Displacive coherent phonon driven by decaying carriers

A short laser pulse that lifts electrons into excited states changes the forces between the atoms of a crystal. If the equilibrium position of a vibrational mode moves before the atoms can follow, they find themselves away from the new minimum and begin to swing about it, in step from cell to cell. This motion is called a displacive coherent phonon. As the excited carriers decay, the minimum drifts back to where it started. We derive the motion of the mode during this return and find how the decay rate sets the amplitude and the phase of the oscillation.

At each line marked Predict, stop and write down an answer before reading on.

1. Premises

P1. One classical coordinate. The crystal is excited uniformly, and every unit cell carries the same displacement pattern, that of a nondegenerate optical mode of zero wavevector. The size of the displacement is a length x, measured from the equilibrium of the unexcited crystal. A dot denotes a time derivative. The kinetic energy per cell is ½Mẋ², which defines the effective mass M, and x obeys Newton's second law.

P2. Harmonic potential with linear coupling. With n excited electron–hole pairs per cell, the potential energy per cell is

U(x, n) = U₀(n) + ½Mω²x² − g n x.   (1)

The term U₀ does not depend on x. The angular frequency ω > 0 and the coupling g, which has the dimension of a force, are constants. The ordinary frequency is f = ω/(2π) and the period is T = 1/f. We choose the positive direction of x so that g is not negative.

P3. Sudden excitation and exponential decay. The pulse arrives at t = 0 and acts on the mode through n alone, with

n(t) = 0 for t < 0,   n(t) = n₀ exp(−bt) for t > 0.   (2)

The rate b ≥ 0 is a constant that does not depend on x. Its inverse 1/b is the decay time of the carrier population.

P4. No damping. The force −∂U/∂x is the whole force on the mode.

P5. Rest before the pulse. For t < 0, x = 0 and ẋ = 0.

2. From carriers to a shifted minimum

Predict. Suppose a symmetry operation of the crystal turns x into −x and leaves the distribution of the carriers unchanged. What does that imply for g?

A symmetry operation cannot change the energy, so U(−x, n) = U(x, n). The first two terms of (1) satisfy this by themselves. The last one requires g n x = −g n x for every x, and therefore g = 0.

A point-group operation multiplies the coordinate of a nondegenerate mode by +1 or by −1. If the carrier distribution has the full symmetry of the crystal, a nonzero g thus requires the factor +1 for every operation. Such a mode is called totally symmetric, and we label it A₁. From here on we take a mode of this kind with g > 0.

Predict. Does the term −g n x change the curvature of the potential, the position of its minimum, or both?

Complete the square in (1):

U = U₀(n) + ½Mω²[x − g n/(Mω²)]² − g²n²/(2Mω²).

The last term is independent of x and exerts no force. The curvature is still Mω², so the frequency is unchanged. The minimum has moved to u = g n/(Mω²). With the population (2), u is zero before the pulse, and afterwards

u(t) = A exp(−bt),   A = g n₀/(Mω²).   (3)

The length A is the initial shift of the equilibrium. It is proportional to the number of pairs created.

The force is −∂U/∂x = −Mω²(x − u). Setting it equal to Mẍ and dividing by M gives the equation of motion for t > 0:

ẍ + ω²x = ω²A exp(−bt).   (4)

The mass and the coupling now enter through A and ω, so the three quantities A, ω and b determine the motion.

3. The state just after the pulse

Predict. The minimum jumps at t = 0. Which of the position, the velocity and the acceleration jump with it?

Integrate ẍ = ω²(u − x) over a short interval from −ε to ε. The left side gives the change of velocity across the interval. The right side is the integral of a bounded function over a length 2ε, and it vanishes as ε goes to zero. The velocity is therefore continuous. The position, being the integral of a bounded velocity, is continuous too. With P5,

x(0) = 0,   ẋ(0) = 0.   (5)

The acceleration does jump. Putting (5) into (4) shows that it goes from zero to ω²A. The atoms start from rest on the slope of the displaced parabola.

4. A first case: carriers that do not decay

Predict. For b = 0 the minimum stays at A. How far does x travel before it turns round?

The equation is ẍ + ω²x = ω²A. The constant A solves it, and we may add any combination of cos ωt and sin ωt. The condition x(0) = 0 fixes the coefficient of the cosine as −A, and ẋ(0) = 0 removes the sine:

x(t) = A(1 − cos ωt).   (6)

The coordinate swings between zero and twice A. Its centre is the new minimum, its amplitude is A, and its oscillating part is −A cos ωt. This negative cosine is our reference: every phase below is measured from it.

5. The solution with decay

Equation (4) is linear, so its general solution is one particular solution plus the general solution of the undriven equation. Differentiation reproduces an exponential, which suggests the trial form K exp(−bt).

Predict. Is K equal to A, larger or smaller?

The second derivative of the trial form is b²K exp(−bt). Inserting it into (4) and cancelling the exponential gives (b² + ω²)K = ω²A, or

K = Aω²/(ω² + b²).   (7)

For b > 0, K is smaller than A. The reason is mechanical. A path K exp(−bt) has a positive acceleration, which needs a positive force, and the force Mω²(u − x) is positive when x lies below the minimum. The denominator of (7) is a sum of squares with ω > 0, so no value of b produces a resonance.

The general solution is

x(t) = K exp(−bt) + C cos ωt + D sin ωt,

with the velocity

ẋ(t) = −bK exp(−bt) − ωC sin ωt + ωD cos ωt.

Predict. In (6) the sine was absent. Can it still be absent?

It cannot when b > 0. The particular solution starts with the velocity −bK, the cosine starts with zero velocity, and the total has to vanish. In detail, the two conditions (5) read

K + C = 0,   −bK + ωD = 0.

Hence C = −K and D = Kb/ω, and for t ≥ 0

x(t) = [Aω²/(ω² + b²)] [exp(−bt) − cos ωt + (b/ω) sin ωt].   (8)

There is no second solution. The difference y of two solutions of (4) and (5) would obey ÿ + ω²y = 0 with y(0) = ẏ(0) = 0. The quantity ẏ² + ω²y² has the derivative 2ẏ(ÿ + ω²y) = 0 and starts at zero, so it stays zero and y vanishes.

Two checks follow at once. Setting b = 0 in (8) returns (6). Expanding the last bracket of (8) in powers of t, the constant terms cancel, the linear terms −bt and +bt cancel, and what remains is ½(ω² + b²)t² − (1/6)b(ω² + b²)t³ + …. Therefore

x(t) = ½Aω²t² − (1/6)Aω²b t³ + ….

The first term is motion from rest with the acceleration ω²A found in section 3. The decay first appears in the cubic term, where it slows the outward motion.

6. Amplitude and phase

Equation (8) contains a smooth part, K exp(−bt), and an oscillating part, −K[cos ωt − (b/ω) sin ωt].

Predict. The factor K stands in front of the oscillating part. Is it the amplitude?

It is not, because the cosine and the sine combine into a single sinusoid that is larger than either. Define an amplitude B > 0 and a phase φ by writing the oscillating part as −B cos(ωt + φ). The addition theorem gives

−B cos(ωt + φ) = −B cos φ cos ωt + B sin φ sin ωt.

Comparing the coefficients of cos ωt and of sin ωt,

B cos φ = K,   B sin φ = Kb/ω.   (9)

Square and add these equations:

B² = K²(ω² + b²)/ω² = A²ω²/(ω² + b²).

Divide the second by the first to get tan φ = b/ω. By (9), cos φ is positive and sin φ is not negative, so φ lies in the range 0 ≤ φ < π/2 and is the principal value of the arctangent. The result is

B = Aω/√(ω² + b²),   φ = arctan(b/ω),   (10)

and the motion takes the form

x(t) = K exp(−bt) − B cos(ωt + φ).   (11)

Under P1 to P5, equations (8), (10) and (11) hold for every ratio b/ω, since no expansion in that ratio was used to obtain them. Carrier decay reduces the amplitude by the factor ω/√(ω² + b²) and shifts the phase by arctan(b/ω).

Since cos φ = ω/√(ω² + b²), the phase fixes the sizes of both parts:

B = A cos φ,   K = A cos²φ,   B² = AK.   (12)

Predict. Do the crests of the oscillating part come earlier or later than those of (6)? Do they die away as the carriers disappear?

The crests lie where ωt + φ is an odd multiple of π. Each therefore comes earlier than its counterpart in (6), by the time

Δt = φ/ω.

In our convention a positive φ is a phase lead. The spacing of the crests is still T, and their height is the constant B. When the carriers are gone, the mode keeps oscillating about its original equilibrium, because P4 gives it no way to lose energy. The rate b sets the size of the oscillation and does not damp it.

The phase refers to the instant of excitation. On a clock that reads t′ = t + Δt, the same oscillation is the pure negative cosine −B cos ωt′. To infer the decay rate from b = ω tan φ, one must therefore know the arrival time of the pulse to within a small part of Δt.

7. A second route: adding up steps

Equation (6) is the response to one step of the minimum. Equation (4) is linear and its coefficients on the left are constant, so a step of height h at the time s adds h[1 − cos ω(t − s)] to x at all later times.

Predict. Which steps build the history (3), and which of them oppose the initial oscillation?

There is one upward step of height A at s = 0. It is followed by a continuous train of small downward steps, of height −bA exp(−bs) ds in each interval ds. Adding their responses,

x(t) = A(1 − cos ωt) − bA ∫₀ᵗ exp(−bs) [1 − cos ω(t − s)] ds.   (13)

The 1 inside the integral contributes −A[1 − exp(−bt)]. For the cosine, write cos ω(t − s) as the real part, Re, of exp[iω(t − s)], where i² = −1, and use

∫₀ᵗ exp(−bs) exp[iω(t − s)] ds = [exp(iωt) − exp(−bt)]/(b + iω).

The real part of b/(b + iω) is b²/(ω² + b²). The terms proportional to exp(−bt) thus have the total coefficient A[1 − b²/(ω² + b²)], which is K. Collecting the remaining terms gives

x(t) = K exp(−bt) − Re[Z exp(iωt)],

Z = A − Ab/(b + iω) = Aω/(ω − ib).   (14)

The modulus of Z is Aω/√(ω² + b²). Its argument is minus that of ω − ib, which makes it +arctan(b/ω). Thus Z = B exp(iφ), in agreement with (10).

This route shows where the two effects come from. In (14) the term A belongs to the initial jump. The return of the minimum contributes

−Ab/(b + iω) = −Ab²/(ω² + b²) + iAbω/(ω² + b²).

A downward step taken just after the jump launches an oscillation opposite to the initial one. A downward step taken half a period later launches one that reinforces it. The earlier steps are the larger, and the sum has a negative real part, which cancels some of the cosine. Its positive imaginary part supplies the sine and turns the phase forward.

8. Slow decay and fast decay

Predict. Let b grow from zero. Which responds first, the amplitude or the phase?

For b < ω, the series of (10) in powers of b/ω are

B/A = 1 − ½(b/ω)² + …,   φ = b/ω − (1/3)(b/ω)³ + …,

with φ in radians. The phase changes in first order and the amplitude in second order. In the language of section 7, a slow return spreads the downward steps over many periods, and their oscillations largely cancel one another.

At b = ω, equations (10) and (12) give B = A/√2, φ = π/4 and K = A/2. The cosine and the sine in (8) then have equal weight. The decay time that marks this crossover is 1/ω = T/(2π), shorter than the period by the factor 2π.

Predict. Now let the carriers vanish in a time much shorter than 1/ω. What kind of disturbance does the mode feel, and what is the shape of its response?

It feels a kick. The carriers exert the force g n = Mω²A exp(−bt), whose time integral is the impulse

J = Mω²A/b.

A free oscillator that receives this impulse at rest starts with the velocity J/M and moves as [J/(Mω)] sin ωt.

To recover this from (8), hold J fixed and insert A = Jb/(Mω²). Then K = Jb/[M(ω² + b²)], which tends to zero as b grows without bound, while the coefficient Kb/ω of the sine tends to J/(Mω). Hence

x(t) → [J/(Mω)] sin ωt.

Equation (10) says the same: φ tends to π/2, and −cos(ωt + π/2) = sin ωt. The amplitude approaches J/(Mω) = Aω/b. One formula thus runs from the displacive negative cosine at b = 0 to the impulsive sine at large b/ω.

The ratio b/ω runs along the logarithmic axis of the plot, which shows B/A, K/A and the phase φ as a fraction of π/2, from (7) and (10) with A and ω held fixed. For slow decay the phase already rises while the amplitude is still close to A. Beyond the crossover at b = ω, where K/A and φ/(π/2) both equal 1/2, the phase approaches π/2 and the smooth part falls faster than the amplitude, leaving the small sine of the impulsive limit.

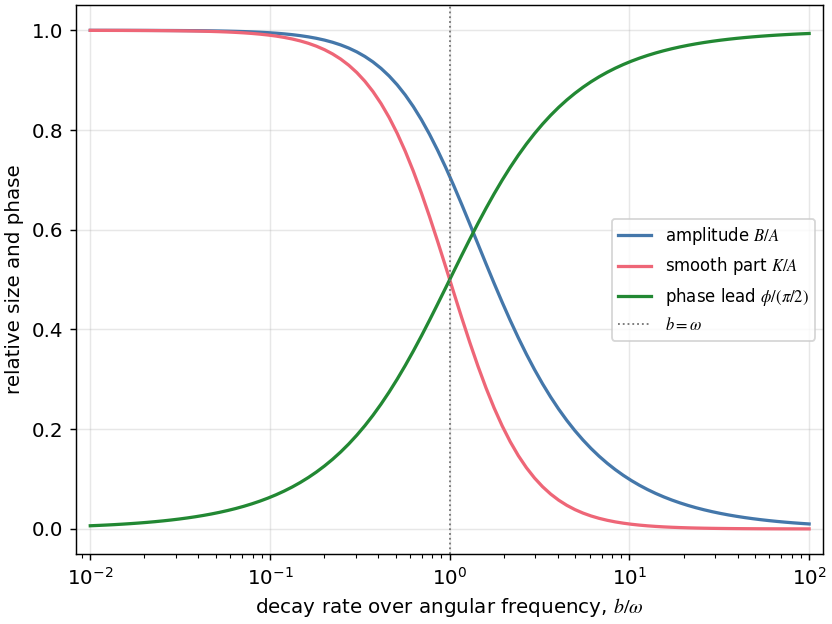

9. The energy left in the mode

Define the vibrational energy per cell with the potential of the unexcited crystal:

E = ½Mẋ² + ½Mω²x².

Its derivative is Mẋ(ẍ + ω²x). By (4) this equals Mω²A exp(−bt) ẋ, the force of the carriers times the velocity. Differentiating (8) gives

ẋ(t) = K[−b exp(−bt) + ω sin ωt + b cos ωt].   (15)

Predict. For b > 0, what total work W must the carriers do if the amplitude in (10) is right?

At late times the motion is a free oscillation of amplitude B, so W should be ½Mω²B². To test this, multiply (15) by exp(−bt) and integrate from zero to infinity. Three integrals over that range are needed:

∫ exp(−2bt) dt = 1/(2b),

∫ exp(−bt) sin ωt dt = ω/(ω² + b²),

∫ exp(−bt) cos ωt dt = b/(ω² + b²).

The last two are the imaginary and the real part of 1/(b − iω), the integral of exp[−(b − iω)t]. With them,

W = Mω²AK[−½ + ω²/(ω² + b²) + b²/(ω² + b²)] = ½Mω²AK.

Since AK = B² by (12),

W = ½Mω²B² = ½Mω²A² · ω²/(ω² + b²).   (16)

The work equals the energy of the final oscillation. Compared with ½Mω²A², the energy of an oscillation of the full amplitude A, the mode keeps the fraction cos²φ.

10. The first turning point

Predict. For b > 0, the first crest of the oscillating part is at t₀ = (π − φ)/ω. Does the full displacement x peak at the same moment?

It peaks earlier. Differentiating (11),

ẋ(t) = ωB sin(ωt + φ) − bK exp(−bt).

At t₀ the first term vanishes and the second is negative, so the coordinate is already on its way back. Between 0 and t₀ the sine is a concave function of t, and so is the negative exponential. The velocity is therefore concave on this interval. It starts from zero with the positive slope ω²A and ends negative, so it has one zero in between. That zero, t₁, is the first maximum of x and solves

ωB sin(ωt₁ + φ) = bK exp(−bt₁).   (17)

By (11), the height of this maximum is less than K + B, and so less than twice A, the value reached without decay.

After one full period, (8) gives x(T) = −K[1 − exp(−bT)], which is negative. With decaying carriers the coordinate swings past its original equilibrium, whereas the motion (6) just returns to it.

11. What sudden means

We can give P3 a quantitative meaning by relaxing it. Let the same n₀ pairs be created at a constant rate during an interval of length τ centred on t = 0, and let each portion decay at the rate b from the moment of its creation.

Predict. Does the finite duration change the amplitude, the phase, or both?

The portion created in ds at the time s is the fraction ds/τ of the whole, and it launches the motion (11) delayed by s. By linearity, the displacement for t ≥ τ/2 is the average of x(t − s) over s from −τ/2 to τ/2.

In the smooth part, the average of exp(bs) is sinh(bτ/2)/(bτ/2). In the oscillating part, expand

cos(ωt + φ − ωs) = cos(ωt + φ) cos ωs + sin(ωt + φ) sin ωs.

The average of sin ωs vanishes because the interval is symmetric, and the average of cos ωs is

S = sin(ωτ/2)/(ωτ/2).   (18)

The displacement after the pulse is therefore

K [sinh(bτ/2)/(bτ/2)] exp(−bt) − S B cos(ωt + φ).

For τ < T the factor S is positive. The amplitude is then multiplied by S, and the phase, measured from the centre of the pulse, is still φ. At τ = T the oscillation vanishes, because the portions are launched with phases spread evenly round a full cycle. For short pulses the two factors are 1 + (1/6)(bτ/2)² + … and 1 − (1/6)(ωτ/2)² + …. The excitation counts as sudden when bτ and ωτ are both much less than 1.

12. Numerical illustration

Take a one-mode model of a semiconductor film, set up to stand for the A₁ mode of tellurium. All its parameters are assumed: a frequency f = 3.6 THz, an initial shift A = 2 pm, a carrier decay time 1/b = 200 fs and an effective mass M = 400 amu. The results belong to this model and are not measured properties of tellurium.

The angular frequency is ω = 22.6 rad/ps and the period is T = 278 fs. The decay rate is b = 5 ps⁻¹.

Predict. The carriers decay in less than one period. Is most of the oscillation lost?

Most of it survives. The decay time has to be compared with 1/ω = 44.2 fs, and the ratio that enters (10) is b/ω = 0.221. Equations (7) and (10) give

smooth part at t = 0: K = 1.907 pm,

amplitude: B = 1.953 pm, or B/A = 0.9764,

phase lead: φ = 0.218 rad, or 12.5°,

time lead of the crests: Δt = 9.62 fs.

The amplitude falls by 2.36 percent. The leading terms of the series in section 8 estimate a fall of 2.44 percent and a phase of 0.221 rad. By (16), the energy left in the mode is W = 4.04 meV per cell.

Equations (3) and (11) give the course of the motion. Try one line yourself before reading the values.

At t = T/4: minimum u = 1.413 pm, smooth part 1.347 pm, oscillating part 0.422 pm, total x = 1.769 pm.

At t = T/2: minimum u = 0.999 pm, smooth part 0.952 pm, oscillating part 1.907 pm, total x = 2.859 pm.

At t = T: minimum u = 0.499 pm, smooth part 0.475 pm, oscillating part -1.907 pm, total x = -1.431 pm.

At T/4 a pure cosine would pass through zero, so the oscillating part on that line is the sine term of (8) alone. At T the total is negative, as section 10 requires.

Solving (17) numerically puts the first maximum at t₁ = 124 fs, with x = 2.96 pm. It precedes the first crest of the oscillating part, at t₀ = 129 fs. Without decay the maximum would be twice A, or 4 pm, reached at T/2 = 139 fs. Most of the drop in height comes from the fall of the smooth part.

Predict. Spread the excitation over an assumed pulse length τ = 50 fs. Which costs more amplitude, the pulse length or the carrier decay?

Equation (18) gives S = 0.9475, which is smaller than the decay factor B/A = 0.9764, so the pulse length costs more. The two factors together leave an amplitude SB = 1.85 pm. The phase lead, measured from the centre of the pulse, remains 12.5° and is due entirely to the decay of the carriers.